# Margin comments on the guided hole pair: is the repulsion a spring?

**The result under comment.** Two holes lie on a common axis. Their displacements from equilibrium are $x_1$ and $x_2$, positive to the right, with hole 2 on the right. Each is bound to the template with stiffness $a>0$, and they are coupled with stiffness $c>0$:

$$U=\frac a2\,(x_1^2+x_2^2)+\frac c2\,(x_2-x_1)^2 .$$

With Boltzmann statistics at temperature $T$, the covariance matrix is $k_BT$ times the inverse stiffness matrix:

$$\begin{pmatrix}\langle x_1^2\rangle&\langle x_1x_2\rangle\\ \langle x_1x_2\rangle&\langle x_2^2\rangle\end{pmatrix}=\frac{k_BT}{a(a+2c)}\begin{pmatrix}a+c&c\\ c&a+c\end{pmatrix}.$$

The single-hole variance is therefore $k_BT(a+c)/[a(a+2c)]$. The pitch error $p=x_2-x_1$ has variance $2k_BT/(a+2c)$. The assumption examined below is that the repulsion through the copolymer may be replaced by the quadratic term in $c$. The template energy stays quadratic throughout, and motion across the axis is excluded.

---

**At "the repulsion correlates the errors".** The correlation comes from the curvature of the repulsion, not from its force. Let the pair energy be $V(r)$ at separation $r$, and let $d$ be the equilibrium pitch. Then

$$V(d+p)=V(d)+V'(d)\,p+\tfrac12V''(d)\,p^2+\dots,\qquad c=V''(d).$$

A repulsion linear in $r$ has $c=0$. It moves the equilibrium positions but leaves the covariance at zero.

**At "expand about equilibrium".** The linear term does not vanish by itself; the template cancels it. Let the template minima of the two holes lie a distance $s$ apart. The part of the template energy that depends on separation is $a(r-s)^2/4$, so equilibrium requires

$$\frac a2\,(d-s)=-V'(d).$$

The holes sit outside their template minima, and the template pushes them inward. Because the template energy is quadratic, this preload leaves $a$ unchanged.

**At "diagonalise".** Take the midpoint error $X=(x_1+x_2)/2$ and the pitch error $p$ as coordinates. Then

$$\frac a2\,(x_1^2+x_2^2)=aX^2+\frac a4\,p^2 .$$

The midpoint has stiffness $2a$ and variance $k_BT/(2a)$. The pitch has stiffness

$$\kappa=c+\frac a2 ,$$

which gives $k_BT/\kappa=2k_BT/(a+2c)$, as stated above. The pair energy contains $p$ but not $X$. Hence the two coordinates stay independent for any $V$, and the midpoint variance needs no correction when the repulsion ceases to be a spring.

**At "steadies the pitch more than the position".** Compare with $c=0$ at the same $a$. Coupling multiplies the pitch variance by $a/(a+2c)$ and the single-hole variance by $(a+c)/(a+2c)$. The second factor is larger, and it stays above $1/2$ because the coupling cannot hold the midpoint.

---

**At "keep terms to second order".** This is where the assumption enters. Restore the next two terms, with $g=-V'''(d)$ and $q=V''''(d)$:

$$U_p=\frac{\kappa}{2}p^2-\frac g6\,p^3+\frac q{24}\,p^4+\dots$$

For a repulsion that softens with distance, $g>0$: widening the pitch costs less than narrowing it by the same amount.

**Why the quartic term may not be left out.** Scale the pitch error by its harmonic width, $p=z\sqrt{k_BT/\kappa}$, and define

$$\gamma=\frac{g\sqrt{k_BT}}{\kappa^{3/2}},\qquad \eta=\frac{q\,k_BT}{\kappa^2}.$$

The Boltzmann weight becomes

$$e^{-z^2/2}\left[1+\frac{\gamma}{6}z^3+\frac{\gamma^2}{72}z^6-\frac{\eta}{24}z^4+\dots\right].$$

The cubic term is odd, so it changes the variance in second order. Both $\gamma^2$ and $\eta$ are proportional to $k_BT$, and a consistent first correction contains both.

**The averages written out.** The Gaussian moments of $z^2,z^4,z^6,z^8$ are $1,3,15,105$. To first order in $k_BT$, the normalisation is $1+5\gamma^2/24-\eta/8$, and

$$\langle z\rangle=\frac\gamma2,\qquad \langle z^2\rangle=1+\frac{5\gamma^2}{4}-\frac\eta2 .$$

Subtracting $\langle z\rangle^2=\gamma^2/4$ gives

$$\operatorname{Var}p=\frac{k_BT}{\kappa}\,(1+\delta),\qquad \delta=\gamma^2-\frac\eta2=k_BT\left(\frac{g^2}{\kappa^3}-\frac{q}{2\kappa^2}\right).$$

The subtraction matters: the variance is taken about the mean pitch, and the mean has moved from $d$ by

$$\langle p\rangle=\frac{g\,k_BT}{2\kappa^2}.$$

---

**A repulsion with one length.** Let the pair energy decay exponentially with length $\lambda$:

$$V(d+p)=c\lambda^2e^{-p/\lambda}.$$

Its curvature at $p=0$ is $c$, its force is $c\lambda$, and $g=c/\lambda$, $q=c/\lambda^2$. Substitution gives the first correction in terms of the two stiffnesses and $\lambda$:

$$\boxed{\;\delta=\frac{2k_BT\,c\,(2c-a)}{\lambda^2(a+2c)^3}\;}$$

**The sign depends on the template.** To first order beyond the spring formula, the pitch varies more than that formula says for $a<2c$, where the cubic term wins. To the same order it varies less for $a>2c$, where the quartic term wins. At $a=2c$ the first correction vanishes, although the mean pitch still shifts.

**Weak ends enlarge the correction.** At fixed $c$, $\lambda$ and $T$,

$$\frac{\partial}{\partial a}\,\frac{2c-a}{(a+2c)^3}=\frac{2a-8c}{(a+2c)^4},$$

which is negative for $a<4c$. Weakening the end confinement from any such value raises $\delta$ towards

$$\delta_0=\frac{k_BT}{2c\lambda^2}\qquad(a\to0).$$

**A check without the expansion.** In the limit $a\to0$, hold the inward preload at $c\lambda$. The pitch energy is then $c\lambda^2(e^{-p/\lambda}+p/\lambda-1)$. With $N=c\lambda^2/k_BT$ and $v=Ne^{-p/\lambda}$, the distribution of $v$ is proportional to $v^{N-1}e^{-v}$, a gamma distribution. The variance of $\ln v$ is the trigamma function $\psi_1(N)$, so

$$\operatorname{Var}p=\lambda^2\psi_1(N)=\frac{k_BT}{c}\left(1+\frac1{2N}+\dots\right).$$

The term $1/(2N)$ equals $\delta_0$. The midpoint is unbound in this limit, so the check concerns the pitch alone.

---

**The doublet in a long slot.** Model a PS-b-P2VP doublet by the centres of its two domains, each counted as one hole. The temperature is 473 K. The assumed stiffnesses are $a=$ 2 meV/nm² for the weak end confinement and $c=$ 8 meV/nm² for the coupling. The assumed decay length is $\lambda=$ 5 nm. Both holes are assumed to share one template minimum at the middle of the slot, so $s=0$. These parameters define the model; they are not measured properties of the copolymer.

Force balance now fixes the pitch:

$$d=\frac{2c\lambda}{a},$$

which is 40 nm. With $s=0$, the condition $a<2c$ is the same as $d>\lambda$. The model slot meets it, so its first correction $\delta$ is positive.

**How large the correction is.** The cubic contribution $\gamma^2$ is 14.3 %, and the quartic contribution $-\eta/2$ is −8.05 %. Together they give $\delta=$ 6.26 % in the pitch variance. The limit of vanishing end stiffness, at the same $c$ and $\lambda$, would give 10.2 %.

The last column below comes from numerical integration over the complete exponential repulsion, with the template term $ap^2/4$ and the preload included.

| Quantity | Spring formula | With first correction | Complete integral |
|---|---:|---:|---:|
| Mean pitch minus $d$ (nm) | 0 | 0.403 | 0.406 |
| Pitch variance (nm²) | 4.53 | 4.81 | 4.81 |
| Pitch standard deviation (nm) | 2.13 | 2.19 | 2.19 |
| Single-hole standard deviation (nm) | 3.36 | 3.38 | 3.38 |

The complete integral raises the pitch variance by 6.24 % over the spring formula.

The first correction falls steeply as weak ends are stiffened, passes through zero at $a=2c$ and stays slightly negative beyond it. The plot shows the change in pitch variance relative to the spring formula against $a$, with $c=$ 8 meV/nm², $\lambda=$ 5 nm and $T=$ 473 K held fixed. The complete integral stays close to the first correction over the plotted range.

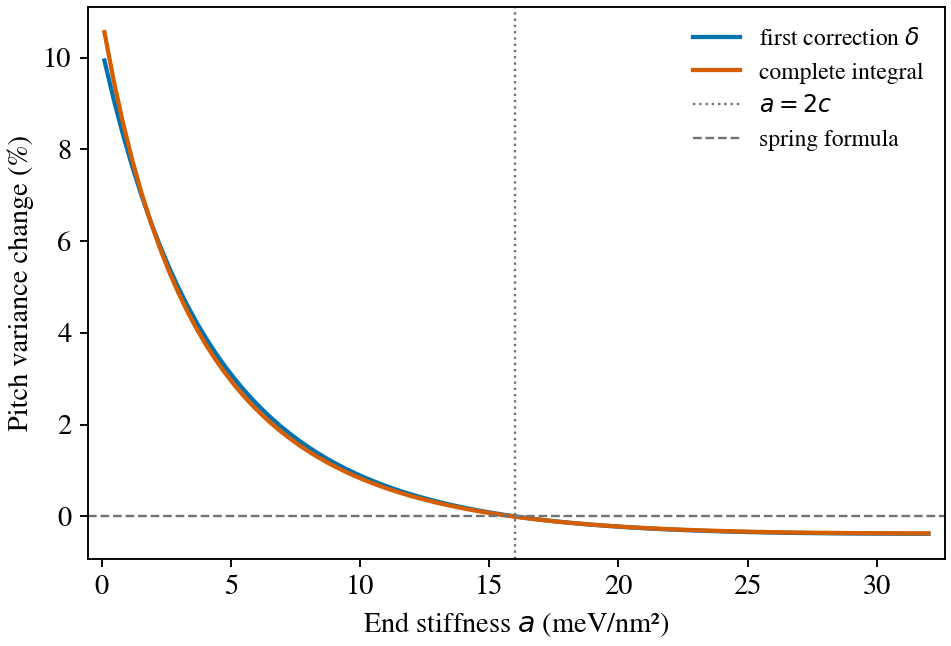

**Why the single hole hardly notices.** Since $x_1=X-p/2$, and $X$ and $p$ are independent,

$$\operatorname{Var}x_1=\frac{k_BT}{2a}+\frac14\operatorname{Var}p .$$

The correction acts on the second term alone. The relative change of the single-hole variance is

$$\delta\,\frac{a}{2(a+c)},$$

or 0.626 % in the model slot. Weak end confinement makes the midpoint term dominate, and that term is free of the correction.

**What happens to the correlation.** In the spring formula the correlation coefficient of the two errors is $c/(a+c)$, here 0.800. In general it is

$$\rho=\frac{k_BT/(2a)-\operatorname{Var}p/4}{k_BT/(2a)+\operatorname{Var}p/4}.$$

A larger pitch variance lowers $\rho$; with the first correction it is 0.789. The errors remain positively correlated.

**Reading the stiffness backwards.** Suppose $a$ is obtained from the midpoint variance $k_BT/(2a)$, and $c$ from the pitch variance by the spring formula. The first step is free of the present error. The second returns an apparent coupling

$$c_{\rm app}=\frac{\kappa}{1+\delta}-\frac a2 ,$$

when the pitch variance includes the first correction. In the model slot this is 7.47 meV/nm² instead of 8 meV/nm². The softening of the repulsion at wide pitch is thus misread as a weaker spring.

**The result restated with its premise relaxed.** For a quadratic template and an exponential repulsion, to first order beyond the spring formula,

$$\operatorname{Var}p=\frac{2k_BT}{a+2c}\left[1+\frac{2k_BT\,c\,(2c-a)}{\lambda^2(a+2c)^3}\right],\qquad \langle r\rangle=d+\frac{2k_BT\,c}{\lambda(a+2c)^2}.$$